\section*{Pure vibrational polarisability in the double-harmonic approximation}

\subsection*{Problem 1. Oscillators in a field}

\textbf{Lecturer.} Take $N$ nuclei on one Born--Oppenheimer surface, and use SI units. Collect their Cartesian displacements from a minimum in a column $u$ of length $3N$, and their masses in a diagonal matrix $M$. The double-harmonic approximation consists of two premises, a quadratic energy and a linear dipole moment:
\begin{equation}
V = \tfrac12 u^T H u, \qquad \mu = \mu_0 + P u .
\end{equation}
Here $H$ is the Hessian, $\mu_0$ the permanent dipole and $P$ the $3\times3N$ matrix of dipole derivatives. Both $H$ and $P$ belong to the electronic problem with clamped nuclei, so neither contains a nuclear mass. A uniform electric field $E(t)$ adds $-\mu\cdot E$ to the energy. We assume that the electrons follow the nuclei and the field instantaneously and that nothing damps the motion. Separate the nuclear Hamiltonian into independent oscillators.

\paragraph{Solution.}
\textbf{Student.} The field also polarises the electrons. Where is the term for that?

\textbf{Lecturer.} That term is $-\tfrac12 E^T\alpha^{\mathrm{el}}(u)E$. Its force on the nuclei is quadratic in $E$, so it does not displace them at first order. We define the pure vibrational polarisability $\alpha^v$ as the part of the linear response that is carried by the field-induced displacement, $\delta\langle\mu\rangle = P\,\delta\langle u\rangle$.

\textbf{Student.} Then I diagonalise the symmetric matrix $M^{-1/2}HM^{-1/2}$. With its real orthonormal eigenvectors $\ell_a$ and eigenvalues $\omega_a^2$, I put $L_a = M^{-1/2}\ell_a$ and obtain
\begin{equation}\label{modes}
H L_a = \omega_a^2 M L_a, \qquad L_a^T M L_b = \delta_{ab}, \qquad \sum_{\text{all modes}} L_a L_a^T = M^{-1}.
\end{equation}
But a free molecule translates and rotates at no cost in energy. Those modes have zero frequency and are not oscillators.

\textbf{Lecturer.} Label them $\zeta$ and freeze them by the Eckart conditions $L_\zeta^T M u = 0$, which fix the centre of mass and the orientation. We assume that all other frequencies are positive. From now on a sum over $a$ runs over these vibrations, and each member of a degenerate set is counted separately. Substituting $u = \sum_a L_a Q_a$ defines the mass-weighted normal coordinates $Q_a$, with conjugate momenta $\Pi_a$, and gives
\begin{equation}\label{ham}
\mathcal H = \sum_a \left[ \tfrac12\Pi_a^2 + \tfrac12\omega_a^2 Q_a^2 - (d_a\cdot E) Q_a \right], \qquad d_a = \frac{\partial\mu}{\partial Q_a} = P L_a .
\end{equation}
The term $-\mu_0\cdot E$ has been dropped because it contains no $Q_a$. The vector $d_a$ has the dimension of charge divided by the square root of mass.

\subsection*{Problem 2. The response at frequency $\omega$}

\textbf{Lecturer.} Switch the field on from the remote past as $E(t) = \mathrm{Re}[E_0 e^{-i\omega t}]e^{\eta t}$ with $\eta>0$. Define the tensor by $\delta\langle\mu_i\rangle = \mathrm{Re}\sum_j \alpha^v_{ij} E_{0j} e^{-i\omega t+\eta t}$ and find it in the limit $\eta\to0$.

\paragraph{Solution.}
\textbf{Student.} With $[Q_a,\Pi_b] = i\hbar\delta_{ab}$, the Heisenberg equations are $\dot Q_a = \Pi_a$ and $\dot\Pi_a = -\omega_a^2 Q_a + d_a\cdot E$. They combine to
\begin{equation}
\ddot Q_a + \omega_a^2 Q_a = d_a\cdot E(t).
\end{equation}
That has the form of Newton's equation. I have not taken a classical limit, so where did $\hbar$ go?

\textbf{Lecturer.} The $i\hbar$ of the commutator cancelled the $1/(i\hbar)$ in the equation of motion. The equation still holds between operators, and since it is linear its solution is the field-free operator plus a driven term:
\begin{equation}
Q_a(t) = Q_a^{\mathrm{free}}(t) + \int_0^\infty \frac{\sin\omega_a\tau}{\omega_a}\, d_a\cdot E(t-\tau)\, d\tau .
\end{equation}
The kernel $\sin(\omega_a\tau)/\omega_a$ obeys the free equation, vanishes at $\tau=0$ and has unit slope there, so two differentiations reproduce the force. The driven term is a number times the identity operator. Its expectation value is therefore the same in every state, pure or mixed.

\textbf{Student.} For the integral I need
\begin{equation}
\int_0^\infty e^{-s\tau}\, \frac{\sin\omega_a\tau}{\omega_a}\, d\tau = \frac{1}{\omega_a^2+s^2}, \qquad \mathrm{Re}\,s>0 .
\end{equation}
With $s = \eta - i\omega$ the denominator is $\omega_a^2 - (\omega+i\eta)^2$. I multiply the shift of $Q_a$ by $d_a$, add the modes and let $\eta\to0$. For real $\omega$ different from every $\pm\omega_a$,
\begin{equation}\label{main}
\alpha^v_{ij}(\omega) = \sum_a \frac{(\partial\mu_i/\partial Q_a)(\partial\mu_j/\partial Q_a)}{\omega_a^2-\omega^2}.
\end{equation}

\textbf{Lecturer.} The tensor is real, symmetric and even in $\omega$. Each mode adds a term along its own $d_a$, positive below its resonance and negative above it. Neither $\hbar$ nor a vibrational quantum number appears.

\subsection*{Problem 3. The sum over states}

\textbf{Lecturer.} Recover \eqref{main} from perturbation theory for a product $|n\rangle$ of oscillator eigenstates with quantum numbers $n_a$. For real wave functions and off resonance, the Kramers--Heisenberg formula reads
\begin{equation}
\alpha^v_{ij}(\omega) = \frac{2}{\hbar} \sum_{m\ne n} \frac{\omega_{mn} \langle n|\mu_i|m\rangle \langle m|\mu_j|n\rangle}{\omega_{mn}^2-\omega^2},
\end{equation}
where $\hbar\omega_{mn}$ is the energy of $|m\rangle$ minus that of $|n\rangle$.

\paragraph{Solution.}
\textbf{Student.} The dipole is linear in the $Q_a$, so it changes one quantum number by one unit. The squared matrix elements are
\begin{equation}
|\langle n_a+1|Q_a|n_a\rangle|^2 = \frac{\hbar(n_a+1)}{2\omega_a}, \qquad |\langle n_a-1|Q_a|n_a\rangle|^2 = \frac{\hbar n_a}{2\omega_a}.
\end{equation}
Both grow with $n_a$. Why is an excited molecule then not more polarisable?

\textbf{Lecturer.} The upward transition has $\omega_{mn} = \omega_a$ and the downward one has $\omega_{mn} = -\omega_a$. They share a denominator but have opposite signs, so mode $a$ contributes
\begin{equation}
\frac{2}{\hbar}\, \frac{\omega_a d_{ai} d_{aj}}{\omega_a^2-\omega^2}\, \frac{\hbar}{2\omega_a} \left[ (n_a+1) - n_a \right] = \frac{d_{ai} d_{aj}}{\omega_a^2-\omega^2}.
\end{equation}
The downward term removes the growth of the upward term, and the $\hbar$ of the matrix elements cancels that of the prefactor. A thermal ensemble is a weighted mean of states with equal polarisability, so $\alpha^v$ is also independent of temperature.

\textbf{Student.} Could a static field not change the zero-point energy, and bring $\hbar$ back that way?

\textbf{Lecturer.} Complete the square in \eqref{ham} for a constant field:
\begin{equation}
\tfrac12\omega_a^2 Q_a^2 - (d_a\cdot E) Q_a = \tfrac12\omega_a^2 \left( Q_a - \frac{d_a\cdot E}{\omega_a^2} \right)^2 - \frac{(d_a\cdot E)^2}{2\omega_a^2}.
\end{equation}
The parabola is moved and lowered, but its curvature is unchanged, and so is its zero-point energy. Every level of \eqref{ham} shifts by $-\tfrac12 E^T\alpha^v(0)E$, with the tensor of \eqref{main}.

\subsection*{Problem 4. The static value and the masses}

\textbf{Lecturer.} Express $\alpha^v(0)$ through $H$ and $P$, first for a system held so that $H$ is positive definite, then for a free molecule.

\paragraph{Solution.}
\textbf{Student.} Inserting $d_a = PL_a$ in \eqref{main} gives $\alpha^v(0) = PGP^T$ with $G = \sum_a L_a L_a^T/\omega_a^2$. The first and last of the relations \eqref{modes} give
\begin{equation}\label{HG}
HG = M \sum_a L_a L_a^T = 1 - M \sum_\zeta L_\zeta L_\zeta^T .
\end{equation}
Without zero modes the last sum is empty. Then $G = H^{-1}$ and
\begin{equation}\label{static}
\alpha^v(0) = P H^{-1} P^T .
\end{equation}
No mass is left. But the Hessian of a free molecule has no inverse, so I cannot use this formula there.

\textbf{Lecturer.} Find what the zero modes do to the dipole. A translation changes it by the net charge times the translation vector, and a small rotation $\theta$ changes it by $\theta\times\mu_0$. For a neutral molecule without permanent dipole both changes vanish, so $PL_\zeta = 0$. Multiplying \eqref{HG} by $P^T$ on the right then gives $HGP^T = P^T$, which says that $u = GP^TE$ solves the force balance
\begin{equation}\label{balance}
H u = P^T E .
\end{equation}
Two solutions of this equation differ by a zero mode, which $P$ annihilates, so all solutions have the same dipole. One of them is $H^+P^TE$, where the Moore--Penrose inverse $H^+$ inverts $H$ on its range and vanishes on its null space. Hence
\begin{equation}\label{pseudo}
\alpha^v(0) = P H^+ P^T \qquad \text{(neutral molecule, $\mu_0=0$).}
\end{equation}

\textbf{Student.} Yet isotopic substitution can change both $\omega_a$ and $d_a$.

\textbf{Lecturer.} It can change the terms of the sum, but \eqref{balance} contains no mass, so their static total stays the same. This also holds for a polar molecule if its frame is fixed by linear constraints that contain no masses. Write the allowed displacements as $u = B\xi$, with $B$ mass independent and $B^THB$ positive definite. The force balance becomes $B^THB\,\xi = B^TP^TE$, so \eqref{static} applies with $PB$ for $P$ and $B^THB$ for $H$.

\subsection*{Problem 5. A bend, and the role of the frame}

\textbf{Lecturer.} Put three atoms with masses $m_1,m_2,m_3$ on the $z$ axis at $-r,0,r$, and collect their displacements along $x$ in a column $X$. With $b = (1,-2,1)^T$ and $f = (-1,0,1)^T$, a force constant $k_\perp>0$ and two charges $q_\perp$ and $\kappa$, take
\begin{equation}
V = \tfrac12 k_\perp (b^TX)^2, \qquad \mu_x = p^TX, \qquad p = -\tfrac12 q_\perp b + \kappa f .
\end{equation}
Find the static polarisability in the Eckart frame, and decide whether it depends on the masses.

\paragraph{Solution.}
\textbf{Student.} The zero modes are the translation $(1,1,1)^T$ and the rotation $f$. The entries of $p$ add to zero, so the molecule is neutral. A rotation $X = \theta r f$ gives $\mu_x = 2\kappa r\theta$, so the permanent dipole along the axis is $2\kappa r$. Since $b$ is orthogonal to both zero modes, the Eckart conditions require $X\propto M^{-1}b$. Normalisation and $H = k_\perp bb^T$ give
\begin{equation}
L = \sqrt{m_*}\, M^{-1} b, \qquad \frac{1}{m_*} = \frac{1}{m_1} + \frac{4}{m_2} + \frac{1}{m_3}, \qquad \omega_\perp^2 = \frac{k_\perp}{m_*}.
\end{equation}
With $d = p^TL$ the static value is $d^2/\omega_\perp^2$, or
\begin{equation}
\alpha^v_{xx}(0) = \frac{1}{k_\perp} \left[ -\frac{q_\perp}{2} + \kappa m_* \left( \frac{1}{m_3} - \frac{1}{m_1} \right) \right]^2 .
\end{equation}
For $\kappa\ne0$ this depends on the masses, although I fixed the frame. Does that not contradict Problem 4?

\textbf{Lecturer.} The Eckart conditions contain $M$, so they are not the mass-free constraints required there for a polar molecule. In your mode the line joining the end atoms turns when their masses differ, because $f^TL = \sqrt{m_*}\,(1/m_3 - 1/m_1)$. That rotation carries the permanent dipole with it and produces the term in $\kappa$. Fix the frame instead by $X_1 = X_3 = 0$. Then $V = 2k_\perp X_2^2$ and $\mu_x = q_\perp X_2$, so the static polarisability is $q_\perp^2/(4k_\perp)$ for any masses. For $\kappa = 0$ the two frames agree, as the argument for \eqref{pseudo} requires.

\subsection*{Problem 6. Infrared intensities}

\textbf{Lecturer.} Take a dilute gas of molecules with fixed, uniformly random orientations in a linearly polarised wave. The cross-section $\sigma(\omega)$ is the mean power absorbed per molecule divided by the incident intensity $\tfrac12\varepsilon_0 c|E_0|^2$. Define the infrared intensity $A_a$ as the integral, over positive angular frequency, of the part of $\sigma$ due to mode $a$. Express the isotropic average $\bar\alpha^v = \tfrac13\mathrm{tr}\,\alpha^v$ through the $A_a$.

\paragraph{Solution.}
\textbf{Student.} The squared cosine of the angle between $d_a$ and the field averages to $1/3$, so the gas responds with $\bar\alpha^v$. The cycle average of $E\cdot\dot\mu$ is $\tfrac12\omega|E_0|^2\,\mathrm{Im}\,\bar\alpha^v$, which gives $\sigma = \omega\,\mathrm{Im}\,\bar\alpha^v/(\varepsilon_0 c)$. But \eqref{main} is real, so where is the absorption?

\textbf{Lecturer.} That equation excludes the resonances. Return to finite $\eta$ and use partial fractions:
\begin{equation}
\frac{1}{\omega_a^2-(\omega+i\eta)^2} = \frac{1}{2\omega_a} \left[ \frac{1}{\omega_a-\omega-i\eta} + \frac{1}{\omega_a+\omega+i\eta} \right].
\end{equation}
By the Sokhotski--Plemelj formula the imaginary part tends to $\pi\delta(\omega-\omega_a)/(2\omega_a)$ for $\omega>0$. The integral of $\sigma$ then gives
\begin{equation}\label{intensity}
A_a = \frac{\pi |d_a|^2}{6\varepsilon_0 c}.
\end{equation}
This measures the net power, absorption minus stimulated emission, and it is independent of the state by Problem 2.

\textbf{Student.} Then I eliminate $|d_a|^2$ from the trace of \eqref{main}:
\begin{equation}
\bar\alpha^v(\omega) = \frac{2\varepsilon_0 c}{\pi} \sum_a \frac{A_a}{\omega_a^2-\omega^2}, \qquad \bar\alpha^v(0) = \frac{2\varepsilon_0 c}{\pi} \sum_a \frac{A_a}{\omega_a^2}.
\end{equation}
So it is the static average that is proportional to $\sum_a A_a/\omega_a^2$. What becomes of the constant if I integrate over wavenumber and count per mole?

\textbf{Lecturer.} With the wavenumber $\tilde\nu = \omega/(2\pi c)$ and the Avogadro constant $N_A$, the molar intensity is $I_a = N_A A_a/(2\pi c)$. The polarisability volume, defined as the polarisability divided by $4\pi\varepsilon_0$, becomes
\begin{equation}\label{molar}
\frac{\bar\alpha^v(0)}{4\pi\varepsilon_0} = \frac{1}{4\pi^3 N_A} \sum_a \frac{I_a}{\tilde\nu_a^2}.
\end{equation}

\subsection*{Problem 7. The tensor of a CO$_2$ model}

\textbf{Lecturer.} Model a molecule of the process gas CO$_2$ as a neutral, linear, centrosymmetric O--C--O unit with the geometry of Problem 5 and with $m_1 = m_3 = m_O$, $m_2 = m_C$. The columns $X,Y,Z$ hold the displacements along the three axes. Take
\begin{equation}
V = \tfrac12 k_\perp \left[ (b^TX)^2 + (b^TY)^2 \right] + \tfrac12 k_\parallel (b^TZ)^2 + \tfrac12 k_s (f^TZ)^2,
\end{equation}
where $b^TZ$ is the difference of the two bond extensions and $f^TZ$ is their sum. Find $P$, the modes and $\alpha^v(\omega)$.

\paragraph{Solution.}
\textbf{Student.} Axial symmetry makes each atom's $3\times3$ block of $P$ diagonal, with equal transverse entries. Inversion makes $\mu_0$ zero and the two oxygen blocks equal, and neutrality makes the three blocks add to zero. Calling the carbon entries $q_\perp$ and $q_\parallel$, I get
\begin{equation}
\mu_x = -\tfrac12 q_\perp b^TX, \qquad \mu_y = -\tfrac12 q_\perp b^TY, \qquad \mu_z = -\tfrac12 q_\parallel b^TZ .
\end{equation}
But why should carbon have two charges instead of one?

\textbf{Lecturer.} They are derivatives of the total dipole, electrons included, and no symmetry of the molecule turns an axial displacement into a transverse one. Rigid point charges are the special case $q_\parallel = q_\perp$.

\textbf{Student.} The $X$ and $Y$ blocks are Problem 5 with $\kappa = 0$, so the bend is doubly degenerate. In the $Z$ block, equal end masses give $b^TM^{-1}f = 0$. Hence $M^{-1}b$ and $M^{-1}f$ are separate modes, the antisymmetric and the symmetric stretch, and
\begin{equation}
\frac{1}{m_*} = \frac{2}{m_O} + \frac{4}{m_C}, \qquad \omega_\perp^2 = \frac{k_\perp}{m_*}, \qquad \omega_\parallel^2 = \frac{k_\parallel}{m_*}, \qquad \omega_s^2 = \frac{2k_s}{m_O}.
\end{equation}
The same orthogonality makes the dipole derivative of the symmetric stretch vanish. Each of the other three modes has $d_a$ along its own axis and $|d_a|^2 = q^2/(4m_*)$, with $q = q_\perp$ or $q_\parallel$. The tensor \eqref{main} is therefore diagonal:
\begin{equation}\label{co2}
\alpha^v_{xx} = \alpha^v_{yy} = \frac{q_\perp^2}{4(k_\perp - m_*\omega^2)}, \qquad \alpha^v_{zz} = \frac{q_\parallel^2}{4(k_\parallel - m_*\omega^2)}.
\end{equation}

\textbf{Lecturer.} The masses enter through the product $m_*\omega^2$, so they drop out at $\omega = 0$, and $k_s$ does not enter at all.

\subsection*{Problem 8. Bend against antisymmetric stretch}

\textbf{Lecturer.} Use the given masses $m_O$ = 16 amu and $m_C$ = 12 amu. Assume the round model parameters $k_\perp$ = 60 N/m, $k_\parallel$ = 700 N/m, $k_s$ = 800 N/m, $q_\perp$ = 0.5\,$e$ and $q_\parallel$ = 2\,$e$, with $e$ the elementary charge, so that all the numbers below belong to the model. Find which band contributes more to $\bar\alpha^v(0)$, test the effect of isotopic substitution, and locate the zero of $\bar\alpha^v(\omega)$.

\paragraph{Solution.}
\textbf{Student.} The static polarisability volumes from \eqref{co2} are 0.240 \AA$^3$ across the axis and 0.330 \AA$^3$ along it. Equations \eqref{intensity} and \eqref{molar} give the intensities and the contributions to the average, with both bending components in one row:
\begin{center}
\begin{tabular}{lccc}
Band & $\tilde\nu$ (cm$^{-1}$) & $I$ (km/mol) & Contribution (\AA$^3$) \\
\hline
Bend & 683.2 & 55.9 & 0.160 \\
Symmetric stretch & 1303 & 0 & 0 \\
Antisymmetric stretch & 2334 & 447 & 0.110
\end{tabular}
\end{center}
The contributions add to 0.270 \AA$^3$, which is also one third of the trace. But the antisymmetric stretch has 8.0 times the intensity of the bend. How can it contribute less?

\textbf{Lecturer.} Each intensity is divided by its squared frequency, and $\omega_\parallel^2/\omega_\perp^2$ is 11.7. With $A_\perp$ the intensity of one bending component, the ratio of the two contributions is
\begin{equation}
\frac{2A_\perp/\omega_\perp^2}{A_\parallel/\omega_\parallel^2} = \frac{2q_\perp^2 k_\parallel}{q_\parallel^2 k_\perp} = 1.46,
\end{equation}
so the bend supplies 59.3 percent of the static average.

\textbf{Student.} With a carbon mass of 13 amu the two active bands move down to 663.8 and 2267 cm$^{-1}$. Why do the lower frequencies not raise the static value?

\textbf{Lecturer.} The intensities and the squared frequencies are both proportional to $1/m_*$. Both are multiplied by 0.944, so their quotient is unchanged. At finite frequency the mass remains in \eqref{co2}: at 500 cm$^{-1}$ the substitution raises the average volume from 0.460 to 0.486 \AA$^3$.

The wavenumber $\tilde\nu$ of the field rises from zero towards the bend in the figure, which shows the average polarisability volume for carbon masses of 12 and 13 amu, with the oxygen mass, force constants and charges held fixed. Both totals start from the same static value, 0.270 \AA$^3$, and then separate, because the heavier molecule has the lower resonances. The two band contributions, drawn for the lighter carbon, show that almost all of the rise comes from the bend.

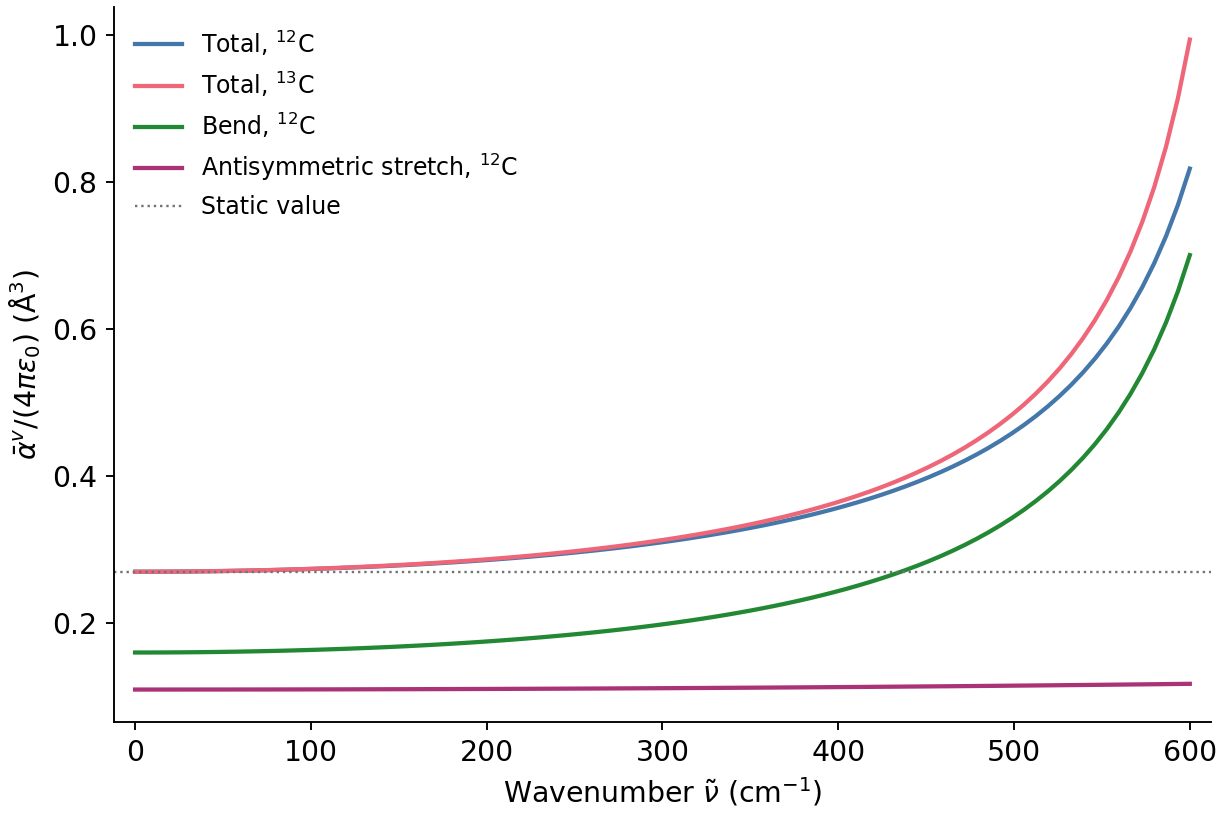

\textbf{Student.} Then I keep the original carbon and give one oxygen atom a mass of 18 amu. Now $b^TM^{-1}f\ne0$, so the stretches mix and both absorb. Does the new band not add to the static value?

\textbf{Lecturer.} Diagonalise the axial block of $M^{-1/2}HM^{-1/2}$ with these masses and form $|d_a|^2/\omega_a^2$ for each stretch. The lower one contributes 0.00018 \AA$^3$ and the upper one 0.32940 \AA$^3$ to the static axial volume. Their sum is 0.32958 \AA$^3$, the value before substitution. The new band gains what the other loses, because $H$ and $P$ in \eqref{pseudo} are unchanged.

\textbf{Student.} For the zero I return to the original masses and put the average of \eqref{co2} over a common denominator:
\begin{equation}
\bar\alpha^v(\omega) = \frac{(2q_\perp^2+q_\parallel^2)(\omega_0^2-\omega^2)}{12m_*(\omega_\perp^2-\omega^2)(\omega_\parallel^2-\omega^2)}, \qquad \omega_0^2 = \frac{2q_\perp^2\omega_\parallel^2 + q_\parallel^2\omega_\perp^2}{2q_\perp^2+q_\parallel^2}.
\end{equation}

\textbf{Lecturer.} Since $\omega_0^2$ is a weighted mean of the two squared frequencies, the zero lies between the bands, at 1010 cm$^{-1}$. The average vibrational polarisability of the model is positive below the bend, negative from the bend to $\omega_0$, positive from $\omega_0$ to the antisymmetric stretch, and negative above it.